# Cancellation between the vertex in $P$ and the vertex in $\Sigma$

The $GW$ approximation builds the electron self-energy $\Sigma$ from a Green's function $G$ and a screened interaction $W$, and it builds $W$ from a polarizability $P$. A vertex correction enters this construction twice: in $P$, where it changes the screening, and in $\Sigma$, where it changes how an electron couples to the screened potential. We derive both changes for a local kernel, show that they have opposite signs, and find the wave vectors and frequencies at which they cancel.

## 1. Premises and conventions

We use Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Every potential is a potential energy of an electron. The Coulomb interaction at wave vector $q$ is

$$v(q)=\frac{4\pi}{q^2},$$

and, like every interaction below, it has the dimension of energy times volume. A numeral such as $1$ stands for a position and a time, $(\mathbf r_1,t_1)$, and $1^+$ has an infinitesimally later time. Green's functions refer to one spin direction, so a closed electron loop carries a factor 2.

The derivation rests on four premises.

**(A) The system.** It is a uniform, spin-unpolarized electron gas at zero temperature on a neutralizing background. Its density is $n$ and its Fermi wave number is $k_F=(3\pi^2n)^{1/3}$.

**(B) The Green's function.** In $P$ and $\Sigma$ we use the Green's function $G_0$ of independent electrons that move in the potential $U+V_{xc}$. Here $U$ is the sum of the external and Hartree potentials, and $V_{xc}$ is an exchange-correlation potential.

**(C) The kernel.** The potential $V_{xc}$ is a function of the density at the same point and time. The vertex is computed from the corresponding starting self-energy,

$$\Sigma_0(1,2)=\delta(1,2)\,V_{xc}\big(n(1)\big).$$

The local kernel is the derivative $f=dV_{xc}/dn$ at the unperturbed density. It is a nonzero real constant, independent of wave vector and frequency.

**(D) The frequencies.** Response functions are evaluated at imaginary frequency $\omega=iu$ with $u\ge0$, where they are real. The static case is $u=0$. We require $1-f\chi_0>0$, where $\chi_0$ is the independent-electron response defined in Section 2, so that the vertex is finite.

## 2. From Hedin's equations to a local vertex

Hedin's equations give the self-energy, the polarizability and the screened interaction as

$$\Sigma(1,2)=i\int d3\,d4\;G(1,3)\,W(1^+,4)\,\Gamma(3,2;4), \tag{1}$$

$$P(1,2)=\frac{\delta n(1)}{\delta U(2)}=-2i\int d3\,d4\;G(1,3)\,G(4,1^+)\,\Gamma(3,4;2), \tag{2}$$

$$W(1,2)=v(1,2)+\int d3\,d4\;v(1,3)\,P(3,4)\,W(4,2). \tag{3}$$

The same vertex function $\Gamma$ stands in (1) and (2). It measures how the inverse Green's function responds to a change of $U$:

$$\Gamma(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta U(3)}=\delta(1,2)\,\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta U(3)}. \tag{4}$$

Dropping the last term of (4) defines the $GW$ approximation. We keep that term and evaluate it with $\Sigma_0$, as premise (C) prescribes.

**The vertex.** The potential $U$ acts on $\Sigma_0$ through the density. The chain rule and the definition of $P$ give

$$\frac{\delta\Sigma_0(1,2)}{\delta U(3)}=\delta(1,2)\,f\,\frac{\delta n(1)}{\delta U(3)}=\delta(1,2)\,f\,P(1,3).$$

Both terms of (4) now contain $\delta(1,2)$. The three-point vertex therefore reduces to a two-point function $\gamma$:

$$\Gamma(1,2;3)=\delta(1,2)\,\gamma(1,3),\qquad \gamma(1,3)=\delta(1,3)+f\,P(1,3). \tag{5}$$

**The vertex in $P$.** Insert (5) into (2) and set $G=G_0$. The delta function removes one integration and leaves

$$P(1,2)=\int d3\;\chi_0(1,3)\,\gamma(3,2),\qquad \chi_0(1,3)=-2i\,G_0(1,3)\,G_0(3,1^+).$$

In a uniform system these functions depend on differences of positions and times, so a Fourier transform turns each convolution into a product. We obtain $\gamma=1+fP$ and $P=\chi_0\gamma$ at each wave vector and frequency. Eliminating $P$ gives

$$\gamma=\frac{1}{1-f\chi_0},\qquad P=\frac{\chi_0}{1-f\chi_0}. \tag{6}$$

**The vertex in $\Sigma$.** Inserting (5) into (1) gives

$$\Sigma(1,2)=i\,G_0(1,2)\,\widetilde W(1^+,2),\qquad \widetilde W(1,2)=\int d4\;W(1,4)\,\gamma(2,4).$$

The function $\chi_0$ is symmetric in its two arguments, and by (6) so is $\gamma$. The integral is thus a convolution as well. Together with the transform of (3) it yields

$$W=\frac{v}{1-vP},\qquad \widetilde W=W\gamma. \tag{7}$$

The self-energy keeps the form of $GW$, with an effective interaction $\widetilde W$ in place of $W$. Since $G_0$ is fixed and $\Sigma$ is linear in $\widetilde W$, we can compare the two vertex corrections by comparing the changes they make in this interaction.

## 3. Three levels of the interaction

Define three dimensionless quantities:

$$x=-v\chi_0,\qquad \varepsilon=1+x,\qquad g=\frac{f}{v}. \tag{8}$$

Here $x$ measures the strength of the screening, and Section 6 shows that it is positive. The quantity $\varepsilon$ is the dielectric function of the random-phase approximation (RPA), and $g$ compares the kernel with the Coulomb interaction. Since $f\chi_0=-gx$, equation (6) becomes

$$\gamma=\frac{1}{1+gx},\qquad vP=-\frac{x}{1+gx}.$$

With no vertex, $\gamma=1$ and $P=\chi_0$, and the interaction is that of the RPA:

$$W_0=\frac{v}{\varepsilon}. \tag{9}$$

With the vertex in $P$ but not in $\Sigma$, the interaction is $W$ of (7). Multiplying its numerator and denominator by $1+gx$ gives

$$W=\frac{v}{1+x/(1+gx)}=\frac{v\,(1+gx)}{\varepsilon+gx}. \tag{10}$$

With the vertex in both places, we multiply (10) by $\gamma$:

$$\widetilde W=\frac{v}{\varepsilon+gx}. \tag{11}$$

The vertex in $P$ has put a factor $1+gx$ into the numerator of (10), and the vertex in $\Sigma$ has divided it out. All denominators are positive, because $1+gx>0$ by premise (D) and $\varepsilon+gx=(1+gx)+x$.

## 4. First order in the kernel

**Change from the vertex in $P$.** Expanding (6) gives $P=\chi_0+\chi_0f\chi_0+O(f^2)$. In diagram language, the new term is two electron-hole loops joined by one kernel. From (7), the derivative of $W$ with respect to $P$ is $v^2/(1-vP)^2=W^2$. The first-order change of the interaction is therefore

$$\delta_P=W_0\,\chi_0f\chi_0\,W_0.$$

Equations (8) and (9) give $W_0\chi_0=-x/\varepsilon$. This factor occurs twice, so its sign drops out:

$$\delta_P=f\,\frac{x^2}{\varepsilon^2}. \tag{12}$$

**Change from the vertex in $\Sigma$.** Expanding the factor $\gamma$ in $\widetilde W=W\gamma$ gives $\gamma=1+f\chi_0+O(f^2)$. The correction is already of first order, so the $W$ that multiplies it can be replaced by $W_0$. The factor $W_0\chi_0$ now occurs once, and its minus sign remains:

$$\delta_\Sigma=W_0\,\chi_0f=-f\,\frac{x}{\varepsilon}=-f\,\frac{x(1+x)}{\varepsilon^2}. \tag{13}$$

**The sum.** By the product rule, the first-order change of $W\gamma$ is the sum of (12) and (13). The terms in $x^2$ cancel:

$$\boxed{\;\delta=\delta_P+\delta_\Sigma=f\,\frac{x^2-x(1+x)}{\varepsilon^2}=-f\,\frac{x}{\varepsilon^2}\;} \tag{14}$$

For positive $x$, the two contributions have opposite signs and $\delta_\Sigma$ is the larger in magnitude. With a negative kernel, the vertex in $P$ lowers the interaction and the vertex in $\Sigma$ raises it. The net change has the sign of $\delta_\Sigma$, so a calculation that keeps the vertex in $P$ and omits it in $\Sigma$ moves the interaction in the direction opposite to (14).

Dividing the three results by one another measures the cancellation:

$$\frac{\delta_P}{\delta_\Sigma}=-\frac{x}{1+x},\qquad \frac{\delta}{\delta_\Sigma}=\frac{1}{\varepsilon}. \tag{15}$$

We call $1/\varepsilon$ the surviving fraction. It does not depend on the kernel. For $x\gg1$, $\delta_P$ tends to $f$ and $\delta_\Sigma$ tends to $-f$, while their sum falls off as $-f/x$. For $x\ll1$, $\delta_P\approx fx^2$ is of higher order than $\delta_\Sigma\approx-fx$, and the surviving fraction tends to one.

The sum also has an upper bound. The identity

$$\frac14-\frac{x}{(1+x)^2}=\frac{(1-x)^2}{4(1+x)^2}$$

shows that $|\delta|\le|f|/4$, with equality at $x=1$.

The separate changes $\delta_P$ and $\delta_\Sigma$ are compared with their sum $\delta$ in the figure, each divided by $f$ so that it depends only on the screening strength $x$. At weak screening the sum follows $\delta_\Sigma$, because the vertex in $P$ contributes little. The ratio $\delta/f$ reaches its minimum of $-1/4$ at $x=1$ and returns toward zero at strong screening, where $\delta_P/f$ and $\delta_\Sigma/f$ approach $+1$ and $-1$ and cancel.

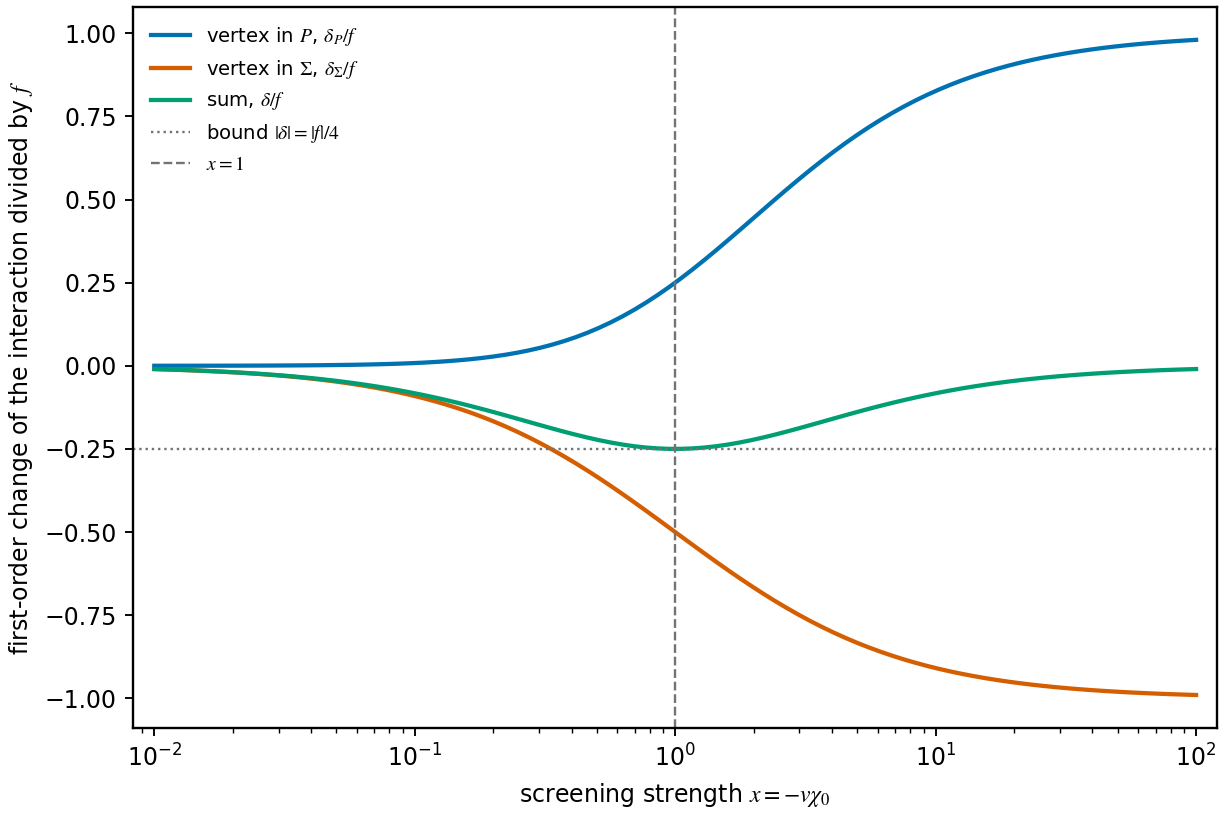

## 5. All orders in the kernel

Equations (9) to (11) let us repeat the comparison without expanding. We switch on the vertex in $P$ first and the vertex in $\Sigma$ second. The first step changes the interaction by

$$\Delta_P=W-W_0=v\,\frac{\varepsilon(1+gx)-(\varepsilon+gx)}{\varepsilon(\varepsilon+gx)}=\frac{f\,x^2}{\varepsilon(\varepsilon+gx)},$$

where we used $\varepsilon-1=x$ and $vg=f$. The second step changes it by

$$\Delta_\Sigma=\widetilde W-W=v\,\frac{1-(1+gx)}{\varepsilon+gx}=-\frac{f\,x}{\varepsilon+gx}.$$

Each of these is its first-order counterpart divided by one common factor, and so is their sum $\Delta=\widetilde W-W_0$:

$$\Delta_P=\frac{\delta_P}{1+\eta},\qquad \Delta_\Sigma=\frac{\delta_\Sigma}{1+\eta},\qquad \Delta=\frac{\delta}{1+\eta},\qquad \eta=\frac{gx}{\varepsilon}. \tag{16}$$

The common factor drops out of every ratio, so (15) holds for these steps to all orders in $f$. The relative error of each first-order result is $(\delta-\Delta)/\Delta=\eta$. Because $0<x/\varepsilon<1$, we have $|\eta|<|g|$. The condition $|f|\ll v$ is therefore sufficient for (12) to (14) to represent these steps, however large $x$ is.

Beyond first order, the sequence of the steps matters. Putting the vertex into $\Sigma$ while keeping the RPA screening changes the interaction by

$$W_0(\gamma-1)=\frac{\delta_\Sigma}{1+gx}, \tag{17}$$

whose expansion parameter is $gx$. The difference between $\Delta_\Sigma$ and (17) is the cross term $(W-W_0)(\gamma-1)$, which begins at second order in $f$.

## 6. Where the screening is strong

### The response of the electron gas

To locate the region $x\gg1$ we need $\chi_0$. For the free-electron $G_0$ it is given by Lindhard's formula,

$$\chi_0(q,iu)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q}}{iu-\omega_{\mathbf k}},\qquad \omega_{\mathbf k}=\mathbf k\cdot\mathbf q+\frac{q^2}{2}.$$

The occupation $\theta_{\mathbf k}$ is one inside the Fermi sphere and zero outside, and $\omega_{\mathbf k}$ is the energy needed to move an electron from $\mathbf k$ to $\mathbf k+\mathbf q$. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ exchanges the two occupations and reverses the sign of $\omega_{\mathbf k}$. Applying it to the second term and combining the fractions gives

$$\chi_0(q,iu)=-4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{\omega_{\mathbf k}}{u^2+\omega_{\mathbf k}^2}. \tag{18}$$

By the same substitution, the contributions for which $\mathbf k+\mathbf q$ also lies inside the sphere cancel in pairs. The remaining ones have $\omega_{\mathbf k}>0$. Hence $\chi_0<0$ and $x>0$.

To evaluate (18), cut the Fermi sphere into discs perpendicular to $\mathbf q$. The disc at height $k_Ft$, with $-1\le t\le1$, has area $\pi k_F^2(1-t^2)$. Define

$$z=\frac{q}{2k_F},\qquad \nu=\frac{u}{qk_F},\qquad N_F=\frac{k_F}{\pi^2},$$

where $N_F$ is the density of states at the Fermi level for both spins. On a disc, $\omega_{\mathbf k}=qk_F(t+z)$, so

$$\chi_0=-N_F\,L(z,\nu),\qquad L=\frac{1}{4z}\int_{-1}^{1}dt\,\frac{(1-t^2)(t+z)}{(t+z)^2+\nu^2}.$$

With $y=t+z$, polynomial division turns the integrand into

$$(1-z^2+\nu^2)\,\frac{y}{y^2+\nu^2}+2z-y-\frac{2z\nu^2}{y^2+\nu^2}.$$

Integrating term by term from $y=z-1$ to $y=z+1$ gives

$$L=\frac12+\frac{1-z^2+\nu^2}{8z}\ln\frac{(1+z)^2+\nu^2}{(1-z)^2+\nu^2}-\frac{\nu}{2}\left[\arctan\frac{1+z}{\nu}+\arctan\frac{1-z}{\nu}\right]. \tag{19}$$

In terms of the Thomas-Fermi wave number $k_s$, the screening strength is

$$x=\frac{k_s^2}{q^2}\,L(z,\nu),\qquad k_s^2=4\pi N_F=\frac{4k_F}{\pi}. \tag{20}$$

### Static screening at long wavelength

For $\nu\to0$ and $z<1$, equation (19) reduces to

$$L(z,0)=\frac12+\frac{1-z^2}{4z}\ln\frac{1+z}{1-z}=1-\frac{z^2}{3}+O(z^4). \tag{21}$$

Thus $x$ grows as $k_s^2/q^2$ when $q\to0$, and the surviving fraction is $1/\varepsilon=q^2/k_s^2+O(q^4)$. Writing $x/\varepsilon=1-1/\varepsilon$ in (12) and (13), we find through order $q^2$

$$\delta_P\approx f\left(1-\frac{2q^2}{k_s^2}\right),\qquad \delta_\Sigma\approx-f\left(1-\frac{q^2}{k_s^2}\right),\qquad \delta\approx-f\,\frac{q^2}{k_s^2}. \tag{22}$$

In the same limit $W_0$ tends to $4\pi/k_s^2=1/N_F$. Each vertex separately therefore changes the interaction by a finite fraction, $fN_F$ for $P$ and $-fN_F$ for $\Sigma$ at first order. Their sum vanishes as $q^2$.

### Finite frequency

Long wavelength is not sufficient for the cancellation when $u>0$. In the transitions that remain after the pairwise cancellation in (18), $\omega_{\mathbf k}$ is positive, so replacing $u^2+\omega_{\mathbf k}^2$ by $u^2$ increases the integral. The cancelling pairs can then be restored, since the new integrand is still odd in $\omega_{\mathbf k}$. The term $\mathbf k\cdot\mathbf q$ averages to zero over the sphere, which leaves

$$4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\omega_{\mathbf k}=4\cdot\frac n2\cdot\frac{q^2}{2}=nq^2.$$

Thus $-\chi_0<nq^2/u^2$. With the plasma frequency $\omega_p=\sqrt{4\pi n}$, this reads

$$x<\frac{\omega_p^2}{u^2},\qquad \frac1\varepsilon>\frac{u^2}{u^2+\omega_p^2}. \tag{23}$$

As $q\to0$ at fixed $u$, all the transition energies go to zero and $x$ approaches this bound. A small surviving fraction therefore requires $u\ll\omega_p$. For $u\ge\omega_p$, more than half of $\delta_\Sigma$ survives at every wave vector.

## 7. The cancellation as a consequence of complete screening

The static limit also follows from a charge balance. Fix a point charge equal to that of one electron at the origin, so that the external potential is $v(q)$. In linear response it induces a density $n_1(q)$. The external and Hartree potentials add up to $U_1=v+vn_1$. By premises (B) and (C), the electrons respond to $U_1+fn_1$, so

$$n_1=\chi_0\,(U_1+fn_1)=\chi_0\,\big[v+(v+f)\,n_1\big].$$

Solving for $n_1$ and comparing with (10) and (11) gives

$$n_1=-\frac{x}{\varepsilon+gx},\qquad U_1=W,\qquad U_1+fn_1=\widetilde W. \tag{24}$$

So $W$ is the electrostatic potential of the screened charge, and $\widetilde W$ is the full potential that acts on the electrons.

As $q\to0$, $x$ diverges and $g$ goes to zero, so $n_1\to-1$. The gas expels one electron in total, whatever the value of $f$. Since $n_1=\chi_0\widetilde W$ and $\chi_0\to-N_F$, the potential that expels it must tend to $1/N_F$. With $W=\widetilde W-fn_1$ we obtain

$$W_0\to\frac{1}{N_F},\qquad W\to\frac{1}{N_F}+f,\qquad \widetilde W\to\frac{1}{N_F}.$$

The vertex in $P$ shifts the electrostatic potential by $f$. The vertex in $\Sigma$ adds the exchange-correlation potential of the missing electron, which is $-f$, and restores the value fixed by complete screening.

## 8. Numerical illustration: a model of an aluminium line

We represent the interior of an aluminium line by an electron gas with an assumed density parameter $r_s$ = 2, defined by $n=3/(4\pi r_s^3)$ in atomic units. As the assumed kernel we take that of local exchange. All numbers below belong to this model.

Dirac's exchange energy of the uniform gas is $-3k_F/4\pi$ per electron. Using $dk_F/dn=k_F/3n$ and $n=k_F^3/3\pi^2$, we find

$$V_{xc}=\frac{d}{dn}\left(-\frac{3k_Fn}{4\pi}\right)=-\frac{k_F}{\pi},\qquad f=-\frac{k_F}{3\pi n}=-\frac{\pi}{k_F^2},\qquad g=-\frac{q^2}{4k_F^2}.$$

The model has a density of 2.01 × 10²³ cm⁻³, with $k_F$ = 18.1 nm⁻¹, $k_s$ = 20.9 nm⁻¹ and a plasma energy of 16.7 eV. We choose $q/k_F$ = 0.2. Then $v$ = 1376 eV Å³ and $f$ = −13.8 eV Å³, so $g$ = −0.010.

In the static case, (21) gives $L$ = 0.9967, and (20) gives $x$ = 33.1 and $\varepsilon$ = 34.1. The combination $1+gx$ = 0.669 is positive, as premise (D) requires. Equations (9) to (11) give

- without a vertex, $W_0$ = 40.39 eV Å³;
- with the vertex in $P$, $W$ = 27.30 eV Å³;
- with both vertices, $\widetilde W$ = 40.79 eV Å³.

The separate changes follow from (12) to (14) and (16).

| Contribution | First order (eV Å³) | First order, relative to $W_0$ (%) | All orders (eV Å³) |
|---|---|---|---|
| Vertex in $P$ | -12.962 | -32.09 | -13.089 |
| Vertex in $\Sigma$ | 13.354 | 33.06 | 13.485 |
| Sum | 0.392 | 0.97 | 0.396 |

The first-order entries have the common relative error $\eta$ = −0.97 %. At first order each vertex changes the static interaction by about a third, and the two together change it by about one percent.

At the same wave vector, (19) and (20) give the dependence on frequency.

| $u/\omega_p$ | $x$ | $\delta_P/f$ | $\delta_\Sigma/f$ | $\delta/f$ | Surviving fraction (%) |
|---|---|---|---|---|---|
| 0 | 33.1 | 0.942 | -0.971 | -0.028 | 2.94 |
| 0.1 | 19.3 | 0.904 | -0.951 | -0.047 | 4.93 |
| 0.3 | 7.11 | 0.769 | -0.877 | -0.108 | 12.3 |
| 1 | 0.948 | 0.237 | -0.487 | -0.250 | 51.3 |

At $u=\omega_p$ the screening strength is just below one. More than half of $\delta_\Sigma$ survives, as (23) requires, and $|\delta|$ is close to its bound $|f|/4$. In the static case, where $x\gg1$, the vertex in $P$ removes 97.1 % of the change made by the vertex in $\Sigma$.